**Problem.** Electrons in a GaN model layer at 700 K have a Fermi level 0.3 eV below the conduction band edge. The isotropic band obeys
$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m_0},$$
with $E$ measured from the band edge. Here $m_0$ is the band-edge mass, assumed to be 0.2 $m_e$, and $m_e$ is the free-electron mass. The gap is $E_g=$ 3.44 eV (compiled value at 300 K, Wing 2021), assumed to hold in the model at 700 K as well. Take $\alpha=(1-m_0/m_e)^2/E_g$.

To first order in $a=\alpha k_BT$, find:

1. the electron density $n$;
2. the conductivity mass $m_c$ for a constant relaxation time, defined by $\sigma=nq^2\tau/m_c$;
3. the mobility $\mu=\sigma/(nq)$ when $1/\tau$ is proportional to the density of states, with overlap factor one. The proportionality constant is the same as in the parabolic band, where $\tau=\tau_0$ at $E=k_BT$, with $\tau_0=$ 2 × 10⁻¹⁴ s assumed.

**Solution, as comments in the margin**

**Where does $\alpha$ come from?** Couple two bands, with edges at $0$ and $-E_g$, by a term $Pk$, and neglect spin-orbit splitting and all other bands. With $\varepsilon=\hbar^2k^2/2m_0$ and $r=m_0/m_e$,
$$(E-r\varepsilon)(E-r\varepsilon+E_g)=P^2k^2.$$
The edge mass is $m_0$ if $P^2k^2=(1-r)\varepsilon E_g$. Then $E=\varepsilon-(1-r)^2\varepsilon^2/E_g+\dots$, while the given band has $E=\varepsilon-\alpha\varepsilon^2+\dots$. Matching gives the stated $\alpha=$ 0.186 eV$^{-1}$. With $k_BT=$ 0.0603 eV, $a=$ 0.0112.

**May we use Boltzmann statistics?** Put $x=E/k_BT$ and $\eta=E_F/k_BT=$ −4.97. The Boltzmann occupation $f=e^{\eta-x}$ exceeds the Fermi-Dirac one by the factor $1+e^{\eta-x}$, so by at most 0.692 %. We use $f$ from here on.

**Two places where the band enters.** Counting states with both spins gives $g=(k^2/\pi^2)\,dk/dE$, and the velocity is $v=\hbar^{-1}dE/dk$. Hence
$$g=\frac{(2m_0)^{3/2}}{2\pi^2\hbar^3}\sqrt{E(1+\alpha E)}\,(1+2\alpha E),\qquad v^2=\frac{2E(1+\alpha E)}{m_0(1+2\alpha E)^2}.$$

**Density.** With $N_c=2(m_0k_BT/2\pi\hbar^2)^{3/2}$,
$$\frac{n}{N_ce^{\eta}}=\frac{1}{\Gamma(3/2)}\int_0^\infty x^{1/2}(1+ax)^{1/2}(1+2ax)e^{-x}dx .$$
The band factors expand to $1+\tfrac52ax$, and $\Gamma(5/2)/\Gamma(3/2)=\tfrac32$. Therefore
$$n=N_ce^\eta\left(1+\tfrac{15}{4}a\right).$$

**But $x$ runs to infinity. Is the expansion allowed?** Each band factor in this solution is a smooth function $h(u)$ of $u=ax\ge0$, whose second derivative tends to zero as $u\to\infty$. So $|h''|\le C$ for some constant $C$, and Taylor's theorem bounds the remainder by $Ca^2x^2/2$. Its integral against a power of $x$ times $e^{-x}$ is finite, so the error is of order $a^2$.

**Conductivity.** In a weak field $F$ along $x$, the relaxation-time equation gives $\delta f=q\tau Fv_x\,\partial f/\partial E$ for charge $-q$. Isotropy replaces $v_x^2$ by $v^2/3$, and $-\partial f/\partial E=f/k_BT$, so
$$\sigma=\frac{q^2}{3k_BT}\int_0^\infty g\,v^2\tau f\,dE=\frac{q^2N_ce^\eta}{m_0\Gamma(5/2)}\int_0^\infty\tau\,\frac{x^{3/2}(1+ax)^{3/2}}{1+2ax}\,e^{-x}dx .$$

**Constant $\tau$: why 5?** The band factor is $1-\tfrac12ax$, and its average gives $\sigma=(q^2\tau N_ce^\eta/m_0)(1-\tfrac54a)$. Dividing by $n$ contributes another $-\tfrac{15}{4}a$. Thus $1/m_c=(1-5a)/m_0$, or
$$m_c=m_0(1+5a).$$

**$\tau$ inverse to the density of states.** Its band factors must be kept too:
$$\tau=\frac{\tau_0}{x^{1/2}(1+ax)^{1/2}(1+2ax)} .$$
The integrand becomes $\tau_0\,x(1+ax)(1+2ax)^{-2}e^{-x}$, with band factor $1-3ax$. Since $\Gamma(3)/\Gamma(2)=2$, $\sigma$ changes by $1-6a$. Division by $n$ gives
$$\mu=\mu_p\left(1-\tfrac{39}{4}a\right),\qquad \mu_p=\frac{4q\tau_0}{3\sqrt\pi\,m_0}.$$
The factor $e^\eta$ cancels, so $\mu$ does not depend on the Fermi level.

The mobility ratio $\mu/\mu_p$ is plotted against $a$ for $\tau$ inverse to the density of states, once to first order and once with the integrals for $\sigma$ and $n$ left unexpanded; the vertical line marks this layer, $a=$ 0.0112. The two curves leave $\mu/\mu_p=1$ with the same slope, and the first-order line then falls more and more below the unexpanded result.

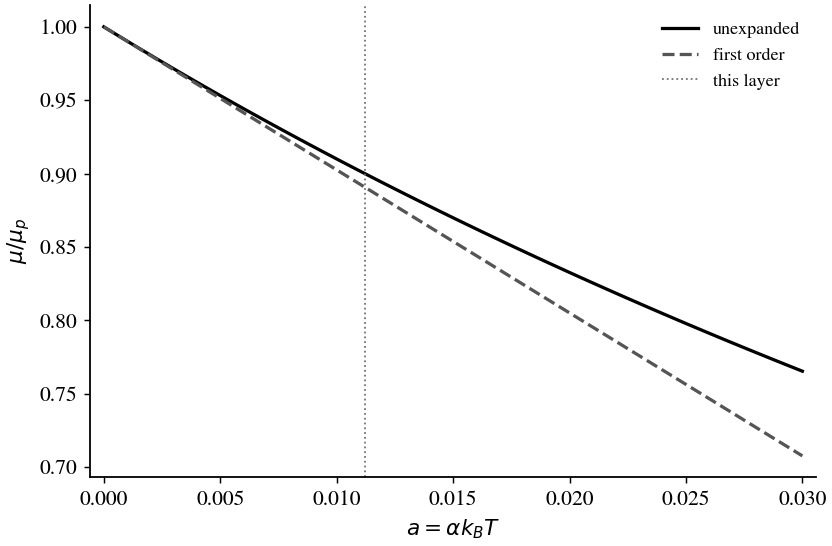

**Numbers.** The last column evaluates the same integrals without expanding in $a$.

| Ratio | First order | Unexpanded |
|---|---|---|
| $n/(N_ce^\eta)$ | 1.042 | 1.042 |
| $m_c/m_0$ | 1.056 | 1.056 |
| $\mu/\mu_p$ | 0.8906 | 0.8999 |

With $N_c=$ 8.00 × 10¹⁸ cm$^{-3}$ and $\mu_p=$ 132 cm$^2$/(V s), the first-order answers for the model are:

- $n=$ 5.77 × 10¹⁶ cm$^{-3}$
- $m_c=$ 0.211 $m_e$
- $\mu=$ 118 cm$^2$/(V s)